FEAST as subspace iteration with a rational filter

Problem

The eigenpairs of a Hamiltonian matrix H with energies in the window c − r < e < c + r are wanted.

(a) Write the projector on these states as a contour integral of the resolvent.
(b) Evaluate the midpoint rule for this integral on a circle in closed form.
(c) Show that the FEAST algorithm is subspace iteration with the resulting matrix.
(d) Find the factor by which the error of each eigenvector falls per iteration.
(e) Bound the errors of the Ritz vectors and Ritz values.
(f) Count the linear solves needed for a given accuracy.
(g) Apply the results to the gap states of a model oxygen vacancy.

Premises and conventions

P1. H is a fixed real symmetric N × N matrix in an orthonormal basis. Its eigenvalues are e_j and its real orthonormal eigenvectors are u_j. W is the largest eigenvalue minus the smallest. Norms are Euclidean, ᵀ is the transpose, and a number added to a matrix is understood to multiply the unit matrix. Rounding errors and errors of the linear solves are taken to be zero.

P2. The scaled energy is x = (e − c)/r, with r > 0. The eigenpairs are numbered by distance from the centre, |x_1| ≤ |x_2| ≤ … ≤ |x_N|. The first M of them, M ≥ 1, have |x| < 1 and are the wanted states. No eigenvalue has |x| = 1.

P3. The number n of quadrature nodes is even and counts the nodes on the whole circle.

P4. The subspace size M₀ satisfies M ≤ M₀ < N. The start block Y_0 is a real N × M₀ matrix, and the M₀ × M₀ matrix of overlaps between its columns and u_1, …, u_M₀ is invertible.

Solution

(a) The projector

For z outside the spectrum the resolvent has the expansion

G(z) = (z − H)⁻¹ = Σ_j u_j u_jᵀ/(z − e_j).

Let z run counterclockwise round the circle of centre c and radius r. By Cauchy's integral formula, (1/2πi) ∮ dz/(z − e_j) equals 1 if |x_j| < 1 and 0 if |x_j| > 1. By P2 no pole lies on the path. Integration term by term gives the projector on the wanted states:

P_win = Σ_(j≤M) u_j u_jᵀ = (1/2πi) ∮ G(z) dz.

Put z = c + r w with w = exp(iα), so that dz = i r w dα. Then

P_win = (1/2π) ∫ r w G(c + r w) dα, with α from 0 to 2π.   (1)

(b) The midpoint rule in closed form

Divide the range of α into n arcs of length 2π/n. Their midpoints give the nodes

α_m = π(2m − 1)/n,   w_m = exp(iα_m),   z_m = c + r w_m,   m = 1, …, n.

Each node has the weight 2π/n, so the rule replaces (1) by the matrix

F = (r/n) Σ_m w_m G(z_m).   (2)

Since G(z_m)u_j = u_j/(z_m − e_j) and z_m − e = r(w_m − x), F has the eigenvectors of H:

F u_j = f(e_j) u_j,   f(e) = (1/n) Σ_m w_m/(w_m − x).   (3)

The function f is the filter. To sum it, note that w_mⁿ = exp[iπ(2m − 1)] = −1. The n distinct numbers w_m are therefore all the roots of xⁿ + 1, and

xⁿ + 1 = (x − w_1)(x − w_2) … (x − w_n).

The logarithmic derivative of this identity is

Σ_m 1/(x − w_m) = n xⁿ⁻¹/(1 + xⁿ).

Each term of (3) can be written as w_m/(w_m − x) = 1 − x/(x − w_m). Hence

f = 1 − (x/n) · n xⁿ⁻¹/(1 + xⁿ) = 1 − xⁿ/(1 + xⁿ),

that is,

f(e) = 1/(1 + xⁿ),   F = [1 + ((H − c)/r)ⁿ]⁻¹.   (4)

No expansion was made: (4) is an identity for the quadrature sum.

For even n and real x, the filter is positive and decreases strictly with |x|. It equals 1 at the centre and 1/2 at both edges of the window. With f_j = f(e_j), the numbering of P2 is thus the numbering by decreasing |f|:

1 ≥ f_1 ≥ … ≥ f_M > 1/2 > f_(M+1) ≥ … ≥ f_N > 0.   (5)

Inside the window 1 − f ≤ xⁿ, and outside it f < x⁻ⁿ. So F tends to P_win as n grows.

The placing of the nodes matters. For odd n one midpoint is w = −1, and (4) has a pole at the lower edge of the window. For even n with nodes at α = 2πm/n, the w_m are the roots of xⁿ − 1. The same steps then give 1/(1 − xⁿ), with poles at both edges. Midpoints with even n keep every node off the real axis.

These nodes form complex conjugate pairs, w_(n+1−m) being the conjugate of w_m. Because H is real, the two resolvents of a pair are conjugate as well. For a real block Y the sum (2) therefore reduces to the upper half circle:

F Y = (2r/n) Σ_(m=1…n/2) Re(w_m Z_m),   (z_m − H) Z_m = Y.   (6)

Each of these n/2 linear systems has a unique solution, since |z_m − e_j| ≥ Im z_m ≥ r sin(π/n) > 0 for every j.

(c) The algorithm is subspace iteration

Iteration k = 1, 2, … of FEAST consists of three steps.

Step 1. Filter the block: Q = F Y_(k−1), by means of (6).

Step 2. Form the M₀ × M₀ matrices A = QᵀHQ and B = QᵀQ. Solve AT = BT diag(μ_1, …, μ_M₀) with the normalisation TᵀBT = 1. This is the Rayleigh–Ritz step, and the μ_a are the Ritz values.

Step 3. Set Y_k = QT. Its columns y_a are the Ritz vectors.

By P4, Y_0 has rank M₀. By (5), F is invertible. If Y_(k−1) has rank M₀, then so has Q. The matrix B is then positive definite, step 2 can be solved, and T is invertible. So Y_k has rank M₀, and by induction every iteration is defined. Steps 2 and 3 give

Y_kᵀY_k = 1,   Y_kᵀH Y_k = diag(μ_1, …, μ_M₀).   (7)

Let V_k be the space spanned by the columns of Y_k. Multiplication by the invertible matrix T changes the basis and leaves the space unchanged. Hence V_k = F V_(k−1), and

V_k = Fᵏ V_0.   (8)

This is subspace iteration with F. The filter determines the space, and the Rayleigh–Ritz step selects vectors within it. That step uses H, which distinguishes two levels at x and −x although they have the same f.

(d) The convergence factor

Since the overlap matrix of P4 is invertible, the components of a vector of V_0 along u_1, …, u_M₀ can be prescribed freely, and they determine the vector. For each j ≤ M₀ there is thus one vector in V_0 of the form

s_j = u_j + d_j,   d_j = Σ_(l>M₀) b_lj u_l.

The s_j are a basis of V_0. Apply Fᵏ and divide by f_jᵏ. By (3) and (8), the vectors

s_j(k) = u_j + d_j(k),   d_j(k) = Σ_(l>M₀) b_lj (f_l/f_j)ᵏ u_l

are a basis of V_k. The u_l are orthonormal, so

‖d_j(k)‖² = Σ_(l>M₀) b_lj² (f_l/f_j)²ᵏ.   (9)

By (5), the largest ratio in this sum is

ρ_j = |f(e_(M₀+1))/f(e_j)|.   (10)

Upper bound. Replacing every ratio in (9) by ρ_j gives ‖d_j(k)‖ ≤ ρ_jᵏ ‖d_j‖. Let θ_j(k) be the angle between u_j and V_k, that is, the smallest angle between u_j and a vector of V_k. Since d_j(k) is orthogonal to u_j, the angle between u_j and s_j(k) has the tangent ‖d_j(k)‖. Therefore

tan θ_j(k) ≤ ‖d_j(k)‖ ≤ ‖d_j‖ ρ_jᵏ.   (11)

Lower bound. It remains to show that no other vector of V_k approaches u_j at a faster rate. Any vector of V_k can be written as s_j(k) + Σ_a η_a s_a(k), with real coefficients η_a and a ≤ M₀. Its difference from u_j is the sum of two orthogonal parts,

g = Σ_a η_a u_a,   h = d_j(k) + Σ_a η_a d_a(k).

Define C = Σ_a ‖d_a‖². Every ρ_a is at most 1, so Σ_a ‖d_a(k)‖² ≤ C for all k. The triangle inequality and two uses of the Cauchy–Schwarz inequality give

‖d_j(k)‖ ≤ ‖h‖ + √C ‖g‖ ≤ √(1 + C) · √(‖g‖² + ‖h‖²).

The minimum of the last root over the η_a is the distance of u_j from V_k, which is sin θ_j(k). Let β_j be the coefficient of u_(M₀+1) in d_j. Keeping that one term of (9) gives ‖d_j(k)‖ ≥ |β_j| ρ_jᵏ. Together with (11),

|β_j| ρ_jᵏ/√(1 + C) ≤ sin θ_j(k) ≤ tan θ_j(k) ≤ ‖d_j‖ ρ_jᵏ.   (12)

For β_j ≠ 0 the error lies between two constant multiples of ρ_jᵏ, so ρ_j is the convergence factor of eigenvector j. If β_j = 0 and d_j ≠ 0, the same argument holds with f_l/f_j in place of ρ_j, where l is the first index with b_lj ≠ 0. In both cases the largest ratio present dominates (9) as k grows, and ‖d_j(k)‖/‖d_j(k − 1)‖ tends to that ratio.

Centre and edge. Let X = |x_(M₀+1)| be the scaled distance of the first level beyond the M₀ nearest ones. Since M₀ ≥ M, X exceeds 1. Inserting (4) into (10) gives

ρ_j = (1 + x_jⁿ)/(1 + Xⁿ).   (13)

For a wanted state 0 ≤ x_jⁿ < 1, and so

1/(1 + Xⁿ) ≤ ρ_j < 2/(1 + Xⁿ) < 1.

Every wanted eigenvector therefore converges. The lower limit belongs to a state at the centre, and the upper limit is approached at the edge. Because 1/(1 + Xⁿ) = X⁻ⁿ/(1 + X⁻ⁿ), for Xⁿ ≫ 1

ρ ≈ X⁻ⁿ at the centre,   ρ ≈ 2X⁻ⁿ at the edge.   (14)

Each estimate exceeds the value from (13) by the factor 1 + X⁻ⁿ. The position of a wanted state within the window changes its factor by less than 2, and the spacings between wanted levels do not enter. Raising M₀ moves the index M₀ + 1 to a level at least as far from c, so it cannot increase ρ_j.

(e) Ritz vectors and Ritz values

Fix a wanted state and an iteration k ≥ 1, and write u = u_j, e = e_j and θ = θ_j(k). By (7) the Ritz vectors are an orthonormal basis of V_k, so

u = Σ_a γ_a y_a + q,   γ_a = y_aᵀu,

where q is orthogonal to V_k and ‖q‖ = sin θ. Multiply (H − e)u = 0 from the left by y_aᵀ and use (7):

(μ_a − e) γ_a = −y_aᵀ(H − e) q.

Square and sum over a. Bessel's inequality and ‖(H − e)q‖ ≤ W‖q‖ give

Σ_a (μ_a − e)² γ_a² ≤ W² sin²θ.   (15)

Let μ be the Ritz value nearest to e, y its Ritz vector and φ the angle between y and u. Take as a further premise that all other Ritz values stay at least a distance δ > 0 from e. By (15), the sum of their γ_a² is at most W² sin²θ/δ². Since u has unit length, sin²φ equals this sum plus sin²θ. Hence

sin φ ≤ √(1 + W²/δ²) sin θ ≤ √(1 + W²/δ²) ‖d_j‖ ρ_jᵏ.   (16)

Choose the sign of y so that y = u cos φ + v sin φ, with v a unit vector orthogonal to u. Because (H − e)u = 0, the terms containing u drop out of μ − e = yᵀ(H − e)y, leaving

μ − e = sin²φ · vᵀ(H − e)v.   (17)

With (16),

|μ − e| ≤ W (1 + W²/δ²) ‖d_j‖² ρ_j²ᵏ.   (18)

The bound on the Ritz vector falls by ρ_j per iteration, and the bound on the Ritz value by ρ_j².

The premise on δ is met for all sufficiently large k if e_j is nondegenerate and f_M₀ > f_(M₀+1). In that case every ρ_a is below 1, and every d_a(k) tends to zero. In the basis s_a(k), the matrix of H then tends to diag(e_1, …, e_M₀) and the overlap matrix to the unit matrix. The Ritz values consequently tend to e_1, …, e_M₀.

A Ritz pair can be tested without knowing the eigenvectors. Expanding y in the u_l gives

‖(H − μ)y‖² = Σ_l (u_lᵀy)² (e_l − μ)² ≥ min_l (e_l − μ)²,

so an eigenvalue lies within one residual norm of μ. The position of μ inside the window is not a sufficient test. If two eigenvectors have x = X and x = −X, their normalised sum is an eigenvector of F, and filtering does not change its direction. Its energy expectation is c, in the middle of the window, but its residual norm is rX, which exceeds r.

(f) Number of linear solves

Let τ < ‖d_j‖ be the tolerance on tan θ_j. By (11) it is met once

k ≥ ln(‖d_j‖/τ)/ln(1/ρ_j).   (19)

By (6), each iteration solves n/2 complex systems with M₀ right-hand sides each. Thus k iterations take nM₀k/2 solves with a single right-hand side. The shifts z_m do not change, so n/2 matrix factorisations serve all iterations.

For a wanted state, (13) gives ln(1/ρ_j) > n ln X − ln 2. Suppose Xⁿ > 2, and take k equal to the right side of (19), before rounding up to a whole number. The number of solves is then less than

M₀ ln(‖d_j‖/τ)/[2 ln X − (2/n) ln 2].

As n grows, this bound tends to M₀ ln(‖d_j‖/τ)/(2 ln X), which is independent of n. The whole number k that meets (19) is at least 1, because τ < ‖d_j‖, so the number of solves actually made is at least nM₀/2.

(g) Gap states of a model oxygen vacancy

The model. An oxygen vacancy in a gate oxide such as HfO₂ is represented by a chain of alternating anions and cations, with one orbital per site. The geometry and all energy parameters are assumed, and the results belong to the model, not to HfO₂.

The anion level is the zero of energy. The assumed cation level is ε = 6 eV. Neighbouring sites are coupled by −t, with an assumed t = 2 eV. In the perfect infinite chain, a Bloch wave with phase κ per cell couples the two sublattices by −t[1 + exp(iκ)]. The 2 × 2 secular equation is

e(e − ε) = 4t² cos²(κ/2).

The right side is nonnegative and vanishes at κ = π, so the band gap extends from 0 to ε.

Take a finite chain of 17 sites with anions at both ends, and remove the central anion. This leaves N = 16 orbitals. The two cations next to the vacancy are given an assumed level of 2.5 eV. They are coupled to each other by −t′, with an assumed t′ = 0.8 eV. The chain has mirror symmetry about the vacancy, so its eigenvectors can be taken as even or odd.

Levels and filter. Choose c = 2.8 eV, r = 1.25 eV, n = 4 and M₀ = 2. Direct diagonalisation gives the four levels nearest to c, and (4) gives their filter values:

j = 1, even:  e = 2.779 eV,  x = -0.017,  f = 1.0000
j = 2, odd:  e = 4.026 eV,  x = 0.981,  f = 0.5191
j = 3, odd:  e = -0.097 eV,  x = -2.318,  f = 0.0335
j = 4, even:  e = -0.111 eV,  x = -2.328,  f = 0.0329

Levels 1 and 2 are the two gap states, and both lie in the window, so M = 2. State 1 is near the centre and state 2 near the edge. Levels 3 and 4 are the highest valence levels. The lowest conduction level, at 6.389 eV, is farther from c than either.

The closed form (4) of the filter is plotted against energy for c = 2.8 eV and r = 1.25 eV, with the four levels marked on the curve for n = 4, where levels 3 and 4 nearly coincide. This curve and the one for n = 8 both pass through 1/2 at the edges of the window, and the larger n gives the steeper fall outside it. By (10), ρ_j is the filter value of level 3 divided by that of gap state j, so state 2, near the edge, has almost twice the factor of state 1.

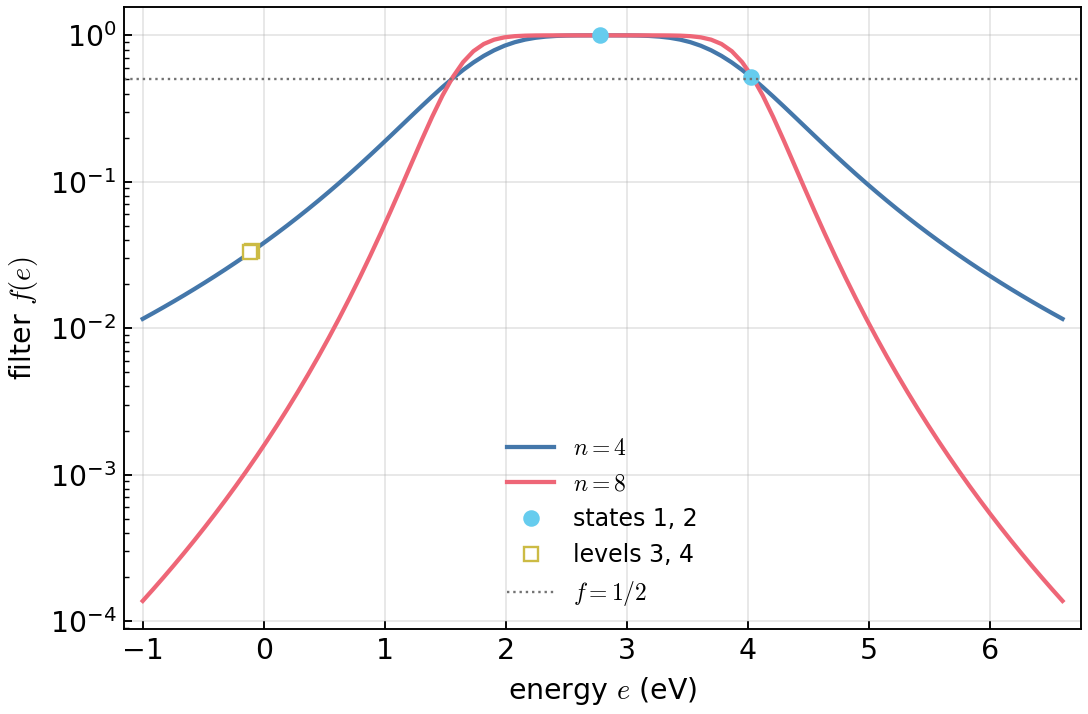

Hence X = 2.318, and (13) gives

ρ_1 = 0.0335,   ρ_2 = 0.0645.

The estimates (14) are X⁻⁴ = 0.0347 for the centre and 2X⁻⁴ = 0.0693 for the edge.

The iteration. Let Y_0 consist of the two orbitals next to the vacancy. Their sum is even and their difference is odd. These combinations overlap u_1 and u_2 respectively, so P4 holds and they are proportional to s_1 and s_2.

F preserves parity. The vectors s_1(k) and s_2(k) are therefore orthogonal and are not coupled by H, and after normalisation they are the Ritz vectors. It follows that φ = θ_j and tan θ_j(k) = ‖d_j(k)‖. The starting errors are ‖d_1‖ = 0.614 and ‖d_2‖ = 0.469.

In the following lists, "ratio" is tan θ_j(k)/tan θ_j(k − 1), and the error of the Ritz value is that of (17).

State 1:
k = 1:  tan θ = 0.00629,  ratio = 0.0102,  μ − e = −1.27 × 10⁻⁴ eV
k = 2:  tan θ = 1.37 × 10⁻⁴,  ratio = 0.0218,  μ − e = −5.49 × 10⁻⁸ eV
k = 3:  tan θ = 4.11 × 10⁻⁶,  ratio = 0.0300,  μ − e = −4.90 × 10⁻¹¹ eV
k = 4:  tan θ = 1.33 × 10⁻⁷,  ratio = 0.0323,  μ − e = −5.10 × 10⁻¹⁴ eV

State 2:
k = 1:  tan θ = 0.0112,  ratio = 0.0239,  μ − e = −4.88 × 10⁻⁴ eV
k = 2:  tan θ = 4.73 × 10⁻⁴,  ratio = 0.0422,  μ − e = −9.02 × 10⁻⁷ eV
k = 3:  tan θ = 2.70 × 10⁻⁵,  ratio = 0.0571,  μ − e = −3.00 × 10⁻⁹ eV
k = 4:  tan θ = 1.69 × 10⁻⁶,  ratio = 0.0627,  μ − e = −1.18 × 10⁻¹¹ eV

Every ratio is below the corresponding ρ_j. The ratios rise with k as the more distant band levels die out of the sum (9).

Level 3 is odd, and it enters d_2 with |β_2| = 0.0969. The ratio of state 2 therefore tends to ρ_2 = 0.0645. At k = 4 the bounds (12) are 1.33 × 10⁻⁶ and 8.13 × 10⁻⁶, and they enclose the computed error of 1.69 × 10⁻⁶.

For the even state 1, symmetry makes β_1 = 0. Its ratio tends to f_4/f_1 = 0.0329, which is below ρ_1.

In the fourth iteration the errors of the two Ritz values are multiplied by 0.00104 and 0.00394. These factors agree to within a tenth with the squares of the limiting ratios, 0.00108 and 0.00416.

The work. For τ = 1 × 10⁻⁸, condition (19) is met for both states after 7 iterations. This takes 2 factorisations and 28 solves. With n = 8 on the same circle, (13) gives ρ_1 = 0.00120 and ρ_2 = 0.00223. Condition (19) is then met after 3 iterations, which take 4 factorisations and 24 solves.